# Which double-gate film is equivalent to a cylindrical silicon pillar?

**Question.** I have a vertical silicon pillar of radius 30 nm, uniformly doped and surrounded by a gate. I want to replace it by a flat film with a gate on each face, keeping the same doping. For a cross-section of area $A$ and gated perimeter $P$, I would choose twice $A/P$ as the thickness, which makes the depletion charge per gated area agree. Does that film also have the right potential drop from centre to surface? If it doesn't, is there another thickness that gets both right?

---

## Answer

No thickness gets both right. The charge requires $t=R$, and the potential drop requires $t=\sqrt2\,R$. The film with the thickness you propose, $t=R$, gives half the pillar's centre-to-surface drop. Both quantities can be matched if the film's doping may change too: the thickness is then $2R$ and the doping is halved.

### Premises and conventions

1. The silicon is n-type with uniform donor density $N$. All donors are ionised, and the gate has removed the mobile carriers from the whole cross-section. The charge density is therefore $+qN$ everywhere in the silicon, with $q>0$ the elementary charge.
2. The silicon has a uniform, isotropic permittivity $\varepsilon$.
3. The pillar is treated far from its ends, so the potential $\psi$ depends on the distance $r$ from the axis alone. The film is treated far from its edges, so $\psi$ depends on the distance $x$ from the midplane alone.
4. The insulator and its interfaces carry no charge.
5. Until the last matching step, the film has the same $N$ and $\varepsilon$ as the pillar.

Two quantities are compared:

- $Q$ is the depletion charge divided by the gated silicon surface area.
- $\Delta$ is the potential at the centre minus the potential at the silicon surface. It is positive for ionised donors.

### The pillar

Take a section of length $L$. It contains the charge $qN\pi R^2L$, and its gated surface has the area $2\pi RL$. Hence

$$Q_{\rm c}=\frac{qN\pi R^2L}{2\pi RL}=\frac{qNR}{2}. \tag{1}$$

For the potential, Poisson's equation in cylindrical coordinates reads

$$\frac1r\frac{d}{dr}\left(r\frac{d\psi}{dr}\right)=-\frac{qN}{\varepsilon}.$$

Multiplying by $r$ and integrating once gives

$$r\frac{d\psi}{dr}=-\frac{qNr^2}{2\varepsilon}+c.$$

A nonzero $c$ would give a field that diverges as $1/r$, which requires a line charge on the axis. The premises contain no such charge, so $c=0$. A second integration gives

$$\psi(r)=\psi(0)-\frac{qNr^2}{4\varepsilon},$$

and at $r=R$

$$\Delta_{\rm c}=\frac{qNR^2}{4\varepsilon}. \tag{2}$$

### The double-gate film

Let the film occupy $-t/2<x<t/2$, with both gates at the same potential. A piece of face area $S$ contains the charge $qNtS$ and has a gated area of twice $S$, because both faces count. Thus

$$Q_{\rm f}=\frac{qNt}{2}. \tag{3}$$

Poisson's equation is now

$$\frac{d^2\psi}{dx^2}=-\frac{qN}{\varepsilon}.$$

The two sides are mirror images, so $d\psi/dx=0$ at $x=0$. Integrating twice gives

$$\psi(x)=\psi(0)-\frac{qNx^2}{2\varepsilon},$$

and at the surface $x=t/2$

$$\Delta_{\rm f}=\frac{qNt^2}{8\varepsilon}. \tag{4}$$

### Matching one quantity at a time

**Charge per gated area.** Setting (3) equal to (1) gives

$$t_Q=R.$$

This is your rule of twice $A/P$, since $A/P=\pi R^2/(2\pi R)=R/2$.

**Centre-to-surface drop.** Setting (4) equal to (2) gives $t^2/8=R^2/4$. The positive root is

$$t_\Delta=\sqrt2\,R.$$

The two requirements contradict each other for every $R>0$. Each choice leaves a definite error in the other quantity:

- With $t=R$, the film's drop is $qNR^2/(8\varepsilon)=\Delta_{\rm c}/2$.
- With $t=\sqrt2\,R$, the film's charge per gated area is $\sqrt2\,Q_{\rm c}$.

### Where the factor of two comes from

By Gauss's law, the field just inside the silicon surface is $E_{\rm s}=Q/\varepsilon$ in both shapes. In both shapes the field also grows linearly from zero at the centre to $E_{\rm s}$ at the surface. Its mean along the path is therefore $E_{\rm s}/2$, and

$$\Delta=\frac{Q}{2\varepsilon}\times(\text{distance from centre to surface}). \tag{5}$$

Matching the charge makes $Q/(2\varepsilon)$ equal in the two shapes. The distance, however, is $R$ in the pillar and $t/2=R/2$ in the film. The film has the right surface field but half the path, and so half the drop.

### What if I match the total drop to the gate?

The potential difference between the silicon centre and the gate contains both $Q$ and $\Delta$. One thickness can match this sum, but its value depends on the insulator.

Let the pillar's insulator have thickness $d$ and permittivity $\varepsilon_{\rm i}$. Gauss's law gives the displacement $Q_{\rm c}R/r$ in the insulator, so the potential drop across it is

$$\int_R^{R+d}\frac{Q_{\rm c}R}{\varepsilon_{\rm i}r}\,dr=\frac{Q_{\rm c}R}{\varepsilon_{\rm i}}\ln\left(1+\frac dR\right).$$

The capacitance per gated silicon area is therefore

$$C=\frac{\varepsilon_{\rm i}}{R\ln(1+d/R)}. \tag{6}$$

Give each face of the film an insulator with this same $C$, and define the length $\ell=\varepsilon/C$. The total centre-to-gate drop is $U=\Delta+Q/C$, which gives

$$U_{\rm c}=\frac{qN}{\varepsilon}\left(\frac{R^2}{4}+\frac{\ell R}{2}\right),\qquad
U_{\rm f}=\frac{qN}{\varepsilon}\left(\frac{t^2}{8}+\frac{\ell t}{2}\right).$$

Equating these and multiplying by $8\varepsilon/(qN)$ yields

$$t^2+4\ell t=2R^2+4\ell R.$$

The positive solution is

$$t_U=-2\ell+\sqrt{4\ell^2+4\ell R+2R^2}. \tag{7}$$

For $\ell>0$, the left side of the quadratic equation increases with $t>0$. At $t=R$ it is smaller than the right side by $R^2$. At $t=\sqrt2\,R$ it is larger by $4(\sqrt2-1)\ell R$. Therefore

$$R<t_U<\sqrt2\,R.$$

At fixed $R$, the limits of (7) are $t_U\to\sqrt2\,R$ for $\ell\to0$ and $t_U\to R$ for $\ell\to\infty$. In the first limit the drop in the silicon sets the match, and in the second the drop across the insulator does.

A film with $t=t_U$ has the right sum but neither of the right parts. Since $t_U>R$, its charge is too large. Since $t_U<\sqrt2\,R$, its silicon drop is too small.

### Matching both quantities with a second parameter

Now let the film have its own donor density $N'$, with the same $\varepsilon$. Equation (5) gives

$$\frac{\Delta_{\rm f}}{Q_{\rm f}}=\frac{t}{4\varepsilon},\qquad
\frac{\Delta_{\rm c}}{Q_{\rm c}}=\frac{R}{2\varepsilon}.$$

The doping has cancelled from both ratios. If both quantities are to agree, the ratios must agree, so $t=2R$. Equal charge then requires $qN'(2R)/2=qNR/2$, hence

$$t=2R,\qquad N'=\frac N2. \tag{8}$$

This film also reproduces the potential profile along a diameter of the pillar. Its potential falls by $qN'x^2/(2\varepsilon)=qNx^2/(4\varepsilon)$, the same function of distance from the centre as in the pillar. With the same $C$, it gives the same $U$ as well.

### Numbers for your pillar

Take $R=$ 30 nm at 300 K, with an assumed donor density of 10¹⁸ cm$^{-3}$. The static relative permittivity of silicon is 11.7 (compiled value, Ioffe Institute). For the gate insulator, assume a thickness of 3 nm and a relative permittivity of 4.

Equation (6) then gives $\ell=$ 8.36 nm, and (7) gives $t_U=$ 38.8 nm. The table lists the charge as $Q/q$, the number of elementary charges per gated area.

| Structure | $t$ (nm) | $Q/q$ (cm$^{-2}$) | $\Delta$ (V) | $U$ (V) |
|---|---:|---:|---:|---:|
| Pillar | – | 1.50 × 10¹² | 0.348 | 0.542 |
| Film, charge matched | 30 | 1.50 × 10¹² | 0.174 | 0.368 |
| Film, silicon drop matched | 42.4 | 2.12 × 10¹² | 0.348 | 0.622 |
| Film, total drop matched | 38.8 | 1.94 × 10¹² | 0.291 | 0.542 |
| Film, doping halved | 60 | 1.50 × 10¹² | 0.348 | 0.542 |

For this model pillar, the charge-matched film gives a centre-to-surface drop of 0.174 V where the pillar has 0.348 V. Thickening the film to 42.4 nm restores the drop but raises the charge per gated area by the factor $\sqrt2$. The film of thickness 60 nm with half the doping matches the pillar in all three electrical columns.

The ratio of the film's value to the pillar's is plotted for $Q$, $\Delta$ and $U$ against the film thickness $t$, with the pillar radius fixed at 30 nm, the doping of both shapes at 10¹⁸ cm$^{-3}$, and the same $C$ for both. The curves reach 1 at three different thicknesses, first for $Q$, then for $U$ and last for $\Delta$, so no single film with the pillar's doping matches all three.

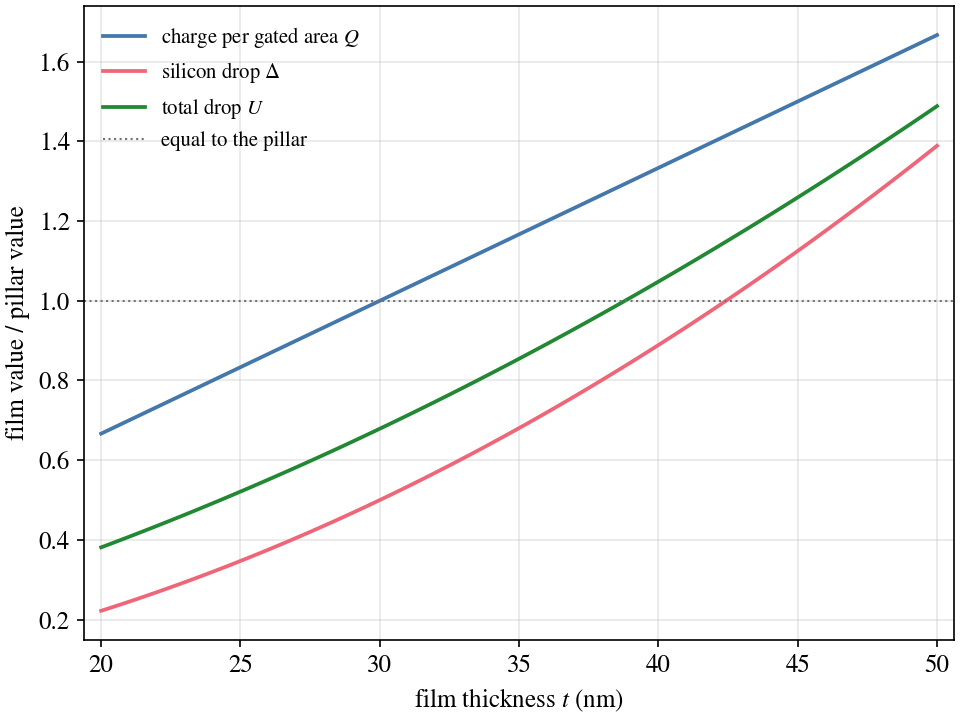

